# Incompressible squeeze damping of a rectangular plate

## Statement

A flat, rigid plate with sides $L$ and $W$ moves as a piston above a flat, fixed electrode. The gap $h(t)$ is the same at every point of the plate and is filled with a gas of viscosity $\mu$. All four edges are vented. Under the premises listed below, the gas exerts on the plate the force

$$F=-c\,\dot h ,\qquad c=\frac{\mu L W^3}{h^3}\,\beta ,$$

$$\beta=1-\frac{192\,W}{\pi^5 L}\sum_{n=1,3,5,\dots}\frac{1}{n^5}\tanh\frac{n\pi L}{2W} .$$

The force is counted positive away from the electrode, and $\dot h>0$ means an opening gap. The formula holds for any ratio $L/W$; neither side has to be the longer one.

Four consequences are proved after the main result.

1. **Symmetry.** The coefficient $c$ is unchanged when $L$ and $W$ are exchanged.
2. **Range.** The factor $\beta$ lies between 0 and 1 and increases with $L/W$.
3. **Closed estimate.** With $\zeta$ the Riemann zeta function,
$$0<\beta-\left(1-\frac{186\,\zeta(5)}{\pi^5}\frac{W}{L}\right)<\frac{372\,\zeta(5)}{\pi^5}\frac{W}{L}\,e^{-\pi L/W}.$$
4. **Impulse.** While the gap goes from $h_0$ to $h_1$, the gas transfers to the plate the impulse
$$J=\frac{\mu L W^3\beta}{2}\left(\frac1{h_1^2}-\frac1{h_0^2}\right),$$
whatever the course of the motion between these gaps.

The table gives $\beta$ from the first twenty terms of the series, beside the closed estimate $1-186\,\zeta(5)W/(\pi^5L)$.

| $L/W$ | $\beta$ | closed estimate |
|---|---|---|
| 1 | 0.4217 | 0.3698 |
| 2 | 0.6860 | 0.6849 |
| 4 | 0.8424 | 0.8424 |

## Premises and conventions

The coordinates $x$ and $y$ lie in the plane of the electrode, with their origin below the centre of the plate. The plate covers $|x|\le W/2$ and $|y|\le L/2$. The coordinate $z$ runs from the electrode at $z=0$ to the plate at $z=h(t)$. The gas velocity has components $(u,v,w)$, and $p$ denotes the pressure in excess of the ambient pressure.

- **Geometry.** Plate and electrode are flat, parallel and without holes. The electrode extends under the whole plate.
- **Gas.** The gas is a Newtonian fluid of constant viscosity and constant density. It does not slip at either wall.
- **Thin film.** Inertia is dropped. Of the viscous terms in the in-plane momentum balance, the second derivatives across the gap are kept. The pressure does not vary across the gap.
- **Vented edges.** The excess pressure is zero along all four edges.
- **Upper face.** The gas above the plate acts on it with the ambient pressure alone.

## Proof of the damping formula

### Step 1: flow across the gap

The thin-film premise reduces the in-plane momentum balance to

$$\mu\frac{\partial^2u}{\partial z^2}=\frac{\partial p}{\partial x},\qquad
\mu\frac{\partial^2v}{\partial z^2}=\frac{\partial p}{\partial y}.$$

The right-hand sides do not depend on $z$, so two integrations give parabolas. The piston has no in-plane velocity, and the absence of slip therefore requires $u=v=0$ at both $z=0$ and $z=h$. This fixes the integration constants:

$$u=\frac{1}{2\mu}\frac{\partial p}{\partial x}\,z(z-h),\qquad
v=\frac{1}{2\mu}\frac{\partial p}{\partial y}\,z(z-h).$$

Since $\int_0^h z(z-h)\,dz=-h^3/6$, the volume flows per unit length of cross-section are

$$q_x=\int_0^h u\,dz=-\frac{h^3}{12\mu}\frac{\partial p}{\partial x},\qquad
q_y=\int_0^h v\,dz=-\frac{h^3}{12\mu}\frac{\partial p}{\partial y}.$$

### Step 2: balance of volume

Constant density means $\partial_xu+\partial_yv+\partial_zw=0$. Integrate this equation over the gap. Because $h$ does not depend on $x$ or $y$, the in-plane derivatives can be taken outside the integral. At the walls $w(0)=0$ and $w(h)=\dot h$. Hence

$$\frac{\partial q_x}{\partial x}+\frac{\partial q_y}{\partial y}+\dot h=0 .$$

Inserting the flows of Step 1 yields a Poisson equation for the pressure,

$$\frac{\partial^2p}{\partial x^2}+\frac{\partial^2p}{\partial y^2}=\frac{12\mu\dot h}{h^3},\qquad p=0\ \text{on the edges}.$$

Its right-hand side is uniform over the plate. It is therefore useful to separate the motion from the shape by writing

$$p=-\frac{12\mu\dot h}{h^3}\,\varphi(x,y),\qquad
\nabla^2\varphi=-1,\qquad \varphi=0\ \text{on the edges}.$$

The function $\varphi$ depends on $L$ and $W$ alone.

### Step 3: force on the plate

The normal stress on the lower face contains the pressure and the viscous term $2\mu\,\partial w/\partial z$. At the plate $u$ and $v$ vanish for all $x$ and $y$, so $\partial_xu+\partial_yv=0$ there. Constant density then gives $\partial w/\partial z=0$, and the viscous term vanishes. The ambient pressure acts on both faces and cancels. What remains is

$$F=\int_{-L/2}^{L/2}\!\int_{-W/2}^{W/2}p\,dx\,dy
=-\frac{12\mu\dot h}{h^3}\iint\varphi\,dx\,dy .$$

Comparison with $F=-c\dot h$ gives

$$c=\frac{12\mu}{h^3}\iint\varphi\,dx\,dy .$$

The task is now to find $\varphi$ and its integral.

### Step 4: splitting off the strip solution

The function

$$\varphi_0(x)=\frac12\left(\frac{W^2}{4}-x^2\right)$$

satisfies $\nabla^2\varphi_0=-1$ and vanishes at $x=\pm W/2$. It does not vanish at $y=\pm L/2$. Set $\varphi=\varphi_0+\psi$. The correction $\psi$ must then satisfy

$$\nabla^2\psi=0,\qquad \psi=0\ \text{at}\ x=\pm\frac W2,\qquad \psi=-\varphi_0(x)\ \text{at}\ y=\pm\frac L2 .$$

### Step 5: expansion of the strip solution

Let $k_n=n\pi/W$ with odd $n$, and let $s_n=\sin(n\pi/2)$, so that $s_n^2=1$. The functions $\cos k_nx$ vanish at $x=\pm W/2$. By the Sturm–Liouville theorem they form a complete orthogonal set for the even functions on this interval, and each has $\int\cos^2k_nx\,dx=W/2$.

Integrate by parts, using $\varphi_0=0$ at the ends and $\varphi_0'=-x$:

$$\int_{-W/2}^{W/2}\varphi_0\cos k_nx\,dx
=\frac1{k_n}\int_{-W/2}^{W/2}x\sin k_nx\,dx .$$

A second integration by parts has no boundary term, because $\cos(k_nW/2)=0$. It gives

$$\int_{-W/2}^{W/2}x\sin k_nx\,dx=\frac1{k_n}\int_{-W/2}^{W/2}\cos k_nx\,dx=\frac{2s_n}{k_n^2}.$$

The integral of $\varphi_0\cos k_nx$ is thus $2s_n/k_n^3$, and division by $W/2$ yields

$$\varphi_0(x)=\sum_{n\ \mathrm{odd}}b_n\cos k_nx,\qquad b_n=\frac{4s_n}{Wk_n^3}.$$

The coefficients fall as $n^{-3}$, so the series converges uniformly. Its sum is continuous and has the same coefficients as $\varphi_0$; by completeness it equals $\varphi_0$.

### Step 6: the correction

Each product $\cos k_nx\cosh k_ny$ is harmonic, since its two second derivatives are $-k_n^2$ and $+k_n^2$ times the product. Scaling each product to the required edge value gives

$$\psi(x,y)=-\sum_{n\ \mathrm{odd}}b_n\cos k_nx\,\frac{\cosh k_ny}{\cosh(k_nL/2)} .$$

The ratio of hyperbolic cosines is at most 1 on the plate, so the series converges uniformly there and takes the right values on all edges. Inside the plate the ratio is at most $2e^{-k_n(L/2-|y|)}$. This exponential factor also makes the series of second derivatives converge uniformly on every strip $|y|\le y_0<L/2$. The series may therefore be differentiated term by term, and $\psi$ is harmonic.

The solution is unique: the difference of two solutions is harmonic and zero on the edges, and by the maximum principle it is zero everywhere on the plate.

### Step 7: integration over the plate

The strip part contributes

$$\iint\varphi_0\,dx\,dy=\frac L2\left(\frac{W^3}{4}-\frac{W^3}{12}\right)=\frac{LW^3}{12}.$$

For the correction, uniform convergence permits integration term by term. The two factors are

$$\int_{-W/2}^{W/2}\cos k_nx\,dx=\frac{2s_n}{k_n},\qquad
\int_{-L/2}^{L/2}\frac{\cosh k_ny}{\cosh(k_nL/2)}\,dy=\frac{2}{k_n}\tanh\frac{k_nL}{2}.$$

With $s_n^2=1$ and $k_n=n\pi/W$,

$$\iint\psi\,dx\,dy=-\sum_{n\ \mathrm{odd}}\frac{16}{Wk_n^5}\tanh\frac{k_nL}{2}
=-\frac{16W^4}{\pi^5}\sum_{n\ \mathrm{odd}}\frac1{n^5}\tanh\frac{n\pi L}{2W}.$$

Add the two parts and multiply by $12\mu/h^3$:

$$c=\frac{\mu LW^3}{h^3}\left[1-\frac{192W}{\pi^5L}\sum_{n\ \mathrm{odd}}\frac1{n^5}\tanh\frac{n\pi L}{2W}\right].$$

This is the stated formula. $\blacksquare$

### Pressure at the centre

At $x=y=0$, Steps 4 to 6 give $\varphi(0,0)=W^2/8-\sum b_n/\cosh(k_nL/2)$. Therefore

$$p(0,0)=-\frac{3\mu W^2\dot h}{2h^3}\left[1-\frac{32}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{s_n}{n^3\cosh(n\pi L/2W)}\right].$$

## Proof of the consequences

### Symmetry and range

Put $r=L/W$. The sum $\sum_{n\ \mathrm{odd}}n^{-4}=\pi^4/96$ allows the leading 1 in $\beta$ to be drawn into the series:

$$\beta=\frac{96}{\pi^4}\sum_{n\ \mathrm{odd}}\frac1{n^4}\left[1-\frac{\tanh u_n}{u_n}\right],\qquad u_n=\frac{n\pi r}{2}.$$

For $u>0$ the ratio $\tanh u/u$ lies between 0 and 1. Its derivative is $(u-\sinh u\cosh u)/(u^2\cosh^2u)$, which is negative because $\sinh 2u>2u$. Every bracket therefore lies between 0 and 1 and increases with $r$. The same follows for $\beta$.

For the symmetry, use the partial-fraction expansion of the hyperbolic tangent,

$$\tanh\frac{\pi q}{2}=\frac{4q}{\pi}\sum_{m\ \mathrm{odd}}\frac1{m^2+q^2},$$

together with $\sum_{m\ \mathrm{odd}}m^{-2}=\pi^2/8$. With $q=nr$, the bracket becomes

$$1-\frac{2}{\pi q}\tanh\frac{\pi q}{2}
=\frac8{\pi^2}\sum_{m\ \mathrm{odd}}\left[\frac1{m^2}-\frac1{m^2+q^2}\right]
=\frac8{\pi^2}\sum_{m\ \mathrm{odd}}\frac{q^2}{m^2(m^2+q^2)} .$$

Insertion into $\beta$ and then into $c$ gives

$$c=\frac{768\,\mu L^3W^3}{\pi^6h^3}\sum_{m\ \mathrm{odd}}\sum_{n\ \mathrm{odd}}\frac1{m^2n^2\,(m^2W^2+n^2L^2)} .$$

All terms are positive, so the order of summation is free. Exchanging $L$ with $W$ and renaming $m$ and $n$ leaves the expression unchanged. $\blacksquare$

### Closed estimate

The sum over odd $n$ of $n^{-5}$ is $(1-2^{-5})\zeta(5)=31\,\zeta(5)/32$. Replacing every hyperbolic tangent in $\beta$ by 1 thus produces $1-186\,\zeta(5)W/(\pi^5L)$. Since $\tanh u<1$, this is a lower bound. The difference is

$$\frac{192W}{\pi^5L}\sum_{n\ \mathrm{odd}}\frac{1-\tanh(n\pi L/2W)}{n^5}.$$

From $1-\tanh u=2/(e^{2u}+1)<2e^{-2u}$, each numerator is smaller than $2e^{-\pi L/W}$. Taking this factor out of the sum gives the stated upper bound. In particular $\beta\to1$ for $L/W\to\infty$, and $c/L$ tends to the strip value $\mu W^3/h^3$. $\blacksquare$

The factor $\beta$, from the first twenty terms of its series, is compared with the closed estimate as the ratio $L/W$ varies. For a square plate the estimate is clearly too low, 0.3698 against 0.4217, but from about $L/W=2$ onward the two curves can hardly be told apart. Their approach to the strip limit is much slower: at $L/W=4$ the factor is still only 0.8424.

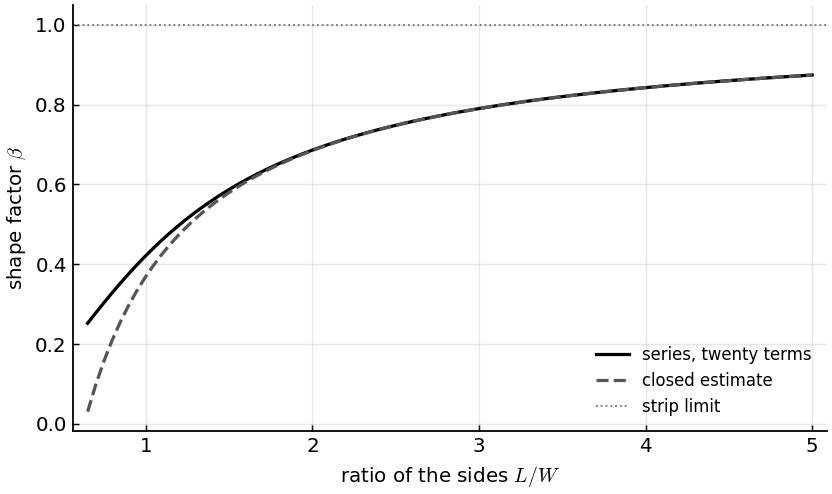

### Impulse

The factor $\beta$ does not depend on $h$. Therefore

$$J=\int F\,dt=-\int c\,\dot h\,dt=\int_{h_1}^{h_0}\frac{\mu LW^3\beta}{h^3}\,dh
=\frac{\mu LW^3\beta}{2}\left(\frac1{h_1^2}-\frac1{h_0^2}\right).$$

Time has dropped out of the integral, so the speed at each intermediate gap does not matter. For $h_1\to0$ the impulse grows without bound. $\blacksquare$

### Remainder of the series

Suppose the series for $\beta$ is cut after the odd index $N$. Since $n^{-5}$ decreases, each omitted term is smaller than half the integral of $n^{-5}$ over the preceding interval of length 2. The omitted sum is then smaller than $\frac12\int_N^\infty n^{-5}dn=1/(8N^4)$. The truncated $\beta$ is too large by less than $24W/(\pi^5LN^4)$.

## Numerical illustration: a gold switch bridge in air

Consider a model switch whose gold bridge has a rigid, unperforated central plate. The plate hangs on narrow arms that leave all four edges open. Its sides are $L=$ 150 µm and $W=$ 100 µm, and the gap to the electrode is 2 µm. The viscosity of the air is assumed to be 1.8 × 10⁻⁵ Pa s. No property of gold enters, because the plate appears in the derivation through its shape and velocity alone.

**Shape factor.** The ratio of the sides is $L/W=$ 1.5. The first twenty terms of the series, up to $n=39$, give $\beta=$ 0.5873, with a truncation error below 2.3 × 10⁻⁸. The closed estimate is 0.5798.

**Damping coefficient.** The strip expression $\mu LW^3/h^3$ is 3.38 × 10⁻⁴ N s/m. Multiplication by $\beta$ gives

$c=$ 1.98 × 10⁻⁴ N s/m.

**Force and pressure.** Let the plate approach the electrode at 10 mm/s as it passes this gap, so that $\dot h$ is negative. The gas pushes the plate away from the electrode with a force of 1.98 × 10⁻⁶ N. The mean excess pressure is 132 Pa, and the excess pressure at the centre is 272 Pa.

**Closing stroke.** When the gap has shrunk to 1 µm, the damping coefficient has grown by the factor 8, to 0.00159 N s/m. Over the stroke from 2 µm to 1 µm the gas transfers to the plate an impulse of 5.95 × 10⁻¹⁰ N s, directed away from the electrode.